# Hydrogen bubbles from a surface pit: threshold current density

**Conventions.** Pressures are absolute and current densities are positive magnitudes. A pit with a sharp circular rim of radius $r$ lies in a flat cathode and is filled with gas. The gas consists of hydrogen and the vapours of the bath, behaves ideally and has the temperature of the liquid. The cap is the part of the gas that stands above the rim; its height is $h$. The liquid pressure $P_\mathrm{L}$ is taken as uniform around the cap. The surface tension is $\gamma$, the Faraday constant $F$, and the diffusion coefficient of dissolved hydrogen $D$.

## Problem 1. Pressure across the cap

The contact line is held on the rim. (a) Find the radius of curvature $R$ of the cap. (b) Derive the pressure difference between gas and liquid from a balance of work. (c) State which contact angle allows the line to stay on the rim up to the hemisphere.

### Solution 1

**(a)** The centre of the sphere lies at height $h-R$ relative to the plane of the rim. The rim is at distance $R$ from the centre, so

$$R^2=r^2+(R-h)^2\quad\Rightarrow\quad R=\frac{r^2+h^2}{2h}.$$

**(b)** The volume and the curved area of the cap are

$$V_\mathrm{cap}=\frac{\pi h(3r^2+h^2)}{6},\qquad A=2\pi Rh=\pi(r^2+h^2).$$

With the line held on the rim, no solid surface is wetted or dried when $h$ changes. In mechanical equilibrium the work of the pressure difference therefore equals the work of forming liquid surface:

$$\Delta P\,dV_\mathrm{cap}=\gamma\,dA .$$

The derivatives are $dV_\mathrm{cap}/dh=\pi(r^2+h^2)/2$ and $dA/dh=2\pi h$. Hence

$$\Delta P=\frac{4\gamma h}{r^2+h^2}=\frac{2\gamma}{R}.$$

**(c)** The cap meets the plane of the rim at an angle $\alpha$, measured through the gas, with

$$\cos\alpha=\frac{R-h}{R}=\frac{r^2-h^2}{r^2+h^2}.$$

The angle through the liquid is $\theta=\pi-\alpha$. It falls from $\pi$ for a flat meniscus to $\pi/2$ for the hemisphere. The liquid withdraws across the flat surface when $\theta$ reaches the receding contact angle $\theta_\mathrm{r}$. The line thus stays on the rim up to and including the hemisphere if $\theta_\mathrm{r}<\pi/2$. This condition is a premise of all that follows.

## Problem 2. The hydrogen concentration that the cap demands

The bath contains water and ammonia, whose partial pressures in the gas are $P_\mathrm{w}$ and $P_\mathrm{a}$. Both are fixed by equilibrium with the liquid. Dissolved hydrogen obeys Henry's law in the form $c=K_\mathrm{H}P_\mathrm{H}$, so that $K_\mathrm{H}$ is a concentration per pressure. (a) Find the hydrogen partial pressure as a function of $h$. (b) Find its maximum and the corresponding equilibrium concentration.

### Solution 2

**(a)** The total gas pressure is the sum of the three partial pressures and equals $P_\mathrm{L}+\Delta P$. With

$$P_0=P_\mathrm{L}-P_\mathrm{w}-P_\mathrm{a}$$

it follows that

$$P_\mathrm{H}(h)=P_0+\frac{4\gamma h}{r^2+h^2}.$$

The vapours carry part of the load, and both of them must be subtracted from the liquid pressure.

**(b)** The derivative is

$$\frac{dP_\mathrm{H}}{dh}=\frac{4\gamma(r^2-h^2)}{(r^2+h^2)^2}.$$

It is positive for $h<r$, zero at $h=r$ and negative for $h>r$. The maximum belongs to the hemisphere, where $R=r$:

$$P^*=P_0+\frac{2\gamma}{r},\qquad c^*=K_\mathrm{H}\left(P_0+\frac{2\gamma}{r}\right).$$

The hemisphere is therefore the stage at which the cap demands the highest concentration of dissolved hydrogen.

## Problem 3. The hydrogen concentration that the current supplies

The total current density $i$ is divided between metal deposition, with current efficiency $\varepsilon$, and hydrogen discharge. A fraction $f$ of the discharged hydrogen atoms enters the deposit. The rest combine to H₂, which dissolves in the liquid and leaves through a stagnant Nernst layer of thickness $\delta$. At the outer edge of the layer the concentration is $c_\mathrm{b}$. Find the stationary concentration $c_\mathrm{s}$ at the cathode.

### Solution 3

Hydrogen discharge takes the current density $(1-\varepsilon)i$ and one electron per atom. The atoms that do not enter the deposit account for

$$i_\mathrm{H}=(1-f)(1-\varepsilon)\,i .$$

Two atoms form one molecule, as in

$$2\,\mathrm{H_2O}+2\,e^-\rightarrow\mathrm{H_2}+2\,\mathrm{OH^-},$$

so the molar flux of H₂ into the liquid is $i_\mathrm{H}/(2F)$.

Let $z$ be the distance from the cathode. In the stationary layer without reaction or flow, $D\,d^2c/dz^2=0$, and the profile is linear. The flux condition at $z=0$ is

$$-D\frac{dc}{dz}=\frac{i_\mathrm{H}}{2F}.$$

Together with $c(\delta)=c_\mathrm{b}$ this gives

$$c(z)=c_\mathrm{b}+\frac{i_\mathrm{H}(\delta-z)}{2FD},\qquad c_\mathrm{s}=c_\mathrm{b}+\frac{i_\mathrm{H}\,\delta}{2FD}.$$

Between $z=0$ and $z=r$ this profile falls by the fraction $r/\delta$ of $c_\mathrm{s}-c_\mathrm{b}$. The model takes $r\ll\delta$ and assigns the concentration $c_\mathrm{s}$ to the liquid surrounding the cap.

## Problem 4. The threshold

Diffusion between the cap and its surroundings is quasi-stationary. The gas then takes up hydrogen at the rate

$$\frac{dn}{dt}=G\,[c_\mathrm{s}-K_\mathrm{H}P_\mathrm{H}(h)],$$

where $G$ depends on the shape of the cap and stays above a positive bound for $0\le h\le r$. The cap starts from a flat meniscus, $h=0$. Show under which condition it grows through the hemisphere, and express the condition as a current density.

### Solution 4

The pit below the rim has the volume $V_\mathrm{p}$. With the gas constant $R_\mathrm{g}$ and the temperature $T$, the amount of hydrogen in the gas is

$$n(h)=\frac{P_\mathrm{H}(h)\,[V_\mathrm{p}+V_\mathrm{cap}(h)]}{R_\mathrm{g}T}.$$

For $0\le h<r$ both factors in the numerator rise with $h$. Uptake of hydrogen therefore raises the cap, and loss lowers it. Three cases cover the possible values of $c_\mathrm{s}$.

1. **$c_\mathrm{s}>c^*$.** The bracket in the uptake law is at least $c_\mathrm{s}-c^*>0$ at every height. The rate has a positive lower bound up to $h=r$, so the cap reaches the hemisphere in a finite time. At $h=r$ the uptake is still positive. Beyond it, with the line on the rim, $P_\mathrm{H}$ falls and the uptake remains positive.
2. **$K_\mathrm{H}P_0\le c_\mathrm{s}\le c^*$.** Since $P_\mathrm{H}$ rises continuously from $P_0$ to $P^*$, there is one height $h_\mathrm{s}\le r$ at which the bracket vanishes. Below $h_\mathrm{s}$ the cap gains hydrogen. At $h_\mathrm{s}$ the uptake is zero, so the cap is not driven further.
3. **$c_\mathrm{s}<K_\mathrm{H}P_0$.** Even the flat meniscus loses hydrogen.

Growth through the hemisphere thus requires $c_\mathrm{s}>c^*$, and this condition also suffices. Inserting $c_\mathrm{s}$ from Solution 3 and $c^*$ from Solution 2 gives

$$c_\mathrm{b}+\frac{i_\mathrm{H}\,\delta}{2FD}>K_\mathrm{H}\left(P_0+\frac{2\gamma}{r}\right),$$

and therefore

$$\boxed{\,i_\mathrm{H}>i^*(r)=\frac{2FD}{\delta}\left[K_\mathrm{H}\left(P_0+\frac{2\gamma}{r}\right)-c_\mathrm{b}\right]\,}$$

with $P_0=P_\mathrm{L}-P_\mathrm{w}-P_\mathrm{a}$. If the square bracket is negative, the dissolved hydrogen in the bulk already satisfies the condition at $i_\mathrm{H}=0$.

## Problem 5. Which pits grow, and where the others stop

The current density $i_\mathrm{H}$ is now fixed, with $c_\mathrm{s}>K_\mathrm{H}P_0$. (a) Find the mouth radius $r_\mathrm{c}$ above which pits release a growing cap. (b) Find the height at which the cap of a smaller pit stops. (c) Find a current density below which no mouth radius leads to growth.

### Solution 5

**(a)** The condition $c_\mathrm{s}>c^*$ reads $c_\mathrm{s}/K_\mathrm{H}-P_0>2\gamma/r$. Both sides are positive, hence

$$r>r_\mathrm{c}=\frac{2\gamma}{c_\mathrm{s}/K_\mathrm{H}-P_0}.$$

**(b)** For $r<r_\mathrm{c}$ the cap stops where $K_\mathrm{H}P_\mathrm{H}(h_\mathrm{s})=c_\mathrm{s}$. With $x=h_\mathrm{s}/r$ and $s=r/r_\mathrm{c}<1$ this becomes

$$\frac{2x}{1+x^2}=s\quad\Rightarrow\quad s\,x^2-2x+s=0 .$$

The product of the two roots is 1. The root below 1 is the one reached from the flat meniscus:

$$\frac{h_\mathrm{s}}{r}=\frac{1-\sqrt{1-s^2}}{s}.$$

**(c)** The threshold $i^*(r)$ decreases as $r$ increases and stays above

$$i_\infty=\frac{2FD}{\delta}\,(K_\mathrm{H}P_0-c_\mathrm{b}).$$

If $i_\infty>0$, a current density $i_\mathrm{H}\le i_\infty$ leaves pits of every mouth radius covered by the model without growth.

## Problem 6. Palladium plating on a scratched contact pad

Palladium is plated from an ammoniacal bath onto a contact pad. A scratch in the pad contains three gas-filled pits with circular mouths of radius 1 µm, 2 µm and 4 µm. They lie so far apart that the uptake of one does not alter $c_\mathrm{s}$ at another. The liquid pressure at the pad is 101 kPa and the total current density is 10 mA/cm².

The bath and the deposition are described by a model with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Partial pressure of water $P_\mathrm{w}$ | 5 kPa |
| Partial pressure of ammonia $P_\mathrm{a}$ | 3 kPa |
| Surface tension $\gamma$ | 0.065 N/m |
| Henry coefficient $K_\mathrm{H}$ | 8 × 10⁻⁶ mol/(m³ Pa) |
| Diffusion coefficient $D$ | 5 × 10⁻⁹ m²/s |
| Nernst layer thickness $\delta$ | 50 µm |
| Bulk hydrogen concentration $c_\mathrm{b}$ | 0.1 mol/m³ |
| Current efficiency for palladium $\varepsilon$ | 0.75 |
| Fraction of hydrogen entering the deposit $f$ | 0.2 |

(a) Find $i_\mathrm{H}$ and $c_\mathrm{s}$. (b) Find the threshold for each pit and decide which caps grow. (c) Show how the hydrogen entering the deposit and the ammonia vapour affect the answer.

### Solution 6

**(a)** The hydrogen that dissolves in the liquid corresponds to

$$i_\mathrm{H}=(1-f)(1-\varepsilon)\,i,$$

which is 2 mA/cm². The concentration at the pad is then $c_\mathrm{s}$ = 1.14 mol/m³. It is in equilibrium with a hydrogen pressure $c_\mathrm{s}/K_\mathrm{H}$ of 142 kPa.

**(b)** The liquid pressure less both vapour pressures is $P_0$ = 93 kPa. The factor $2FD/\delta$ is 19.3 A m/mol. The boxed condition gives:

| $r$ (µm) | $2\gamma/r$ (kPa) | $i^*$ (mA/cm²) | Result | Final cap height (µm) |
|---|---|---|---|---|
| 1 | 130 | 3.25 | stops | 0.196 |
| 2 | 65 | 2.25 | stops | 0.911 |
| 4 | 32.5 | 1.74 | grows | none |

The dividing radius from Solution 5 is $r_\mathrm{c}$ = 2.65 µm. It lies between the second and the third pit, in agreement with the table. For the widest pit, the fall of the linear profile over the height $r$ is 8.0 % of $c_\mathrm{s}-c_\mathrm{b}$.

The comparison of $i_\mathrm{H}$ with the threshold $i^*(r)$ is plotted for a continuous range of mouth radii, with the bath parameters of the table and $i_\mathrm{H}$ = 2 mA/cm² held fixed. The threshold falls with increasing $r$ towards $i_\infty$ and crosses $i_\mathrm{H}$ at $r_\mathrm{c}$ = 2.65 µm. The two narrower pits lie above the line of $i_\mathrm{H}$ and their caps stop, while the widest pit lies below it and its cap grows.

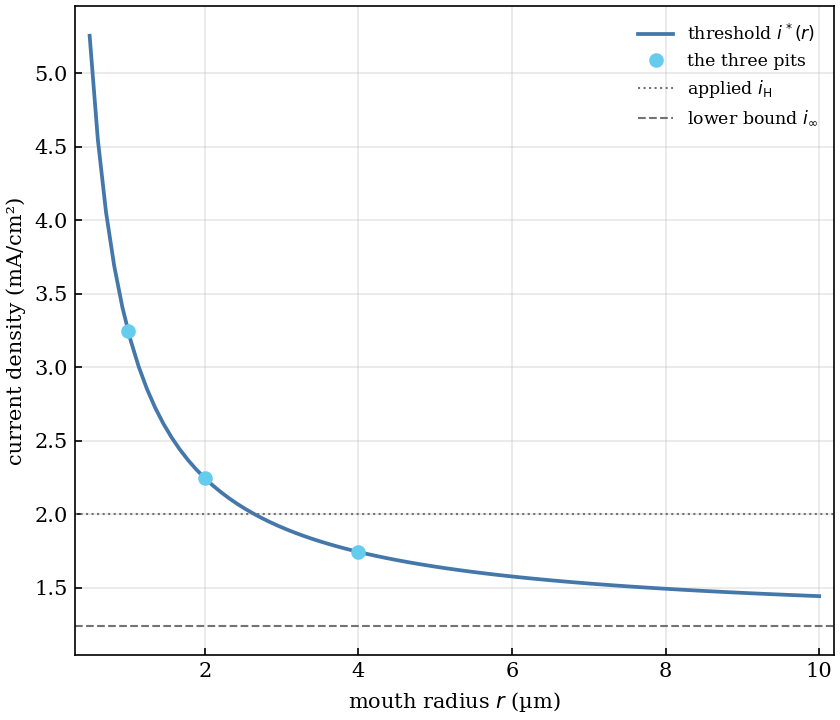

**(c)** The whole hydrogen discharge takes $(1-\varepsilon)i$ = 2.50 mA/cm². This exceeds the threshold of the pit with $r$ = 2 µm, whereas $i_\mathrm{H}$ lies below it. Counting the hydrogen that enters the deposit as dissolved hydrogen would therefore reverse the result for this pit.

Leaving the ammonia vapour out of $P_0$ would raise every threshold by $2FDK_\mathrm{H}P_\mathrm{a}/\delta$, which is 0.0463 mA/cm².

## Problem 7. Keeping the widest pit from growing

The cap on the pit with $r$ = 4 µm is to stop before it passes the hemisphere. All parameters keep their values from Problem 6 except the one that is changed. (a) Find the largest permissible total current density. (b) Find instead the largest permissible Nernst layer thickness at the original current density. (c) Find a total current density that prevents growth from pits of every mouth radius covered by the model.

### Solution 7

**(a)** The condition for no growth is $i_\mathrm{H}\le i^*(r)$. With $\varepsilon$ and $f$ fixed, Solution 3 turns it into

$$i\le\frac{i^*(r)}{(1-f)(1-\varepsilon)}.$$

The limit is 8.72 mA/cm², below the applied 10 mA/cm².

**(b)** Solving $i_\mathrm{H}=i^*(r)$ for the layer thickness gives

$$\delta_\mathrm{max}=\frac{2FD}{i_\mathrm{H}}\left[K_\mathrm{H}\left(P_0+\frac{2\gamma}{r}\right)-c_\mathrm{b}\right].$$

The result is 43.6 µm. A thinner layer carries the same hydrogen flux with a smaller concentration difference, which lowers $c_\mathrm{s}$ to the value $c^*$ of this pit.

**(c)** The bound $i_\infty$ from Solution 5 is 1.24 mA/cm². Divided by $(1-f)(1-\varepsilon)$, it gives a total current density of 6.21 mA/cm². At or below this value, $c_\mathrm{s}\le K_\mathrm{H}P_0$, and the dissolved hydrogen cannot support any positive curvature pressure $2\gamma/R$.

These values belong to the model bath with its assumed parameters. They rest on a gas-filled pit with a sharp circular rim, $\theta_\mathrm{r}<\pi/2$, Henry's law, a stationary Nernst layer and $r\ll\delta$.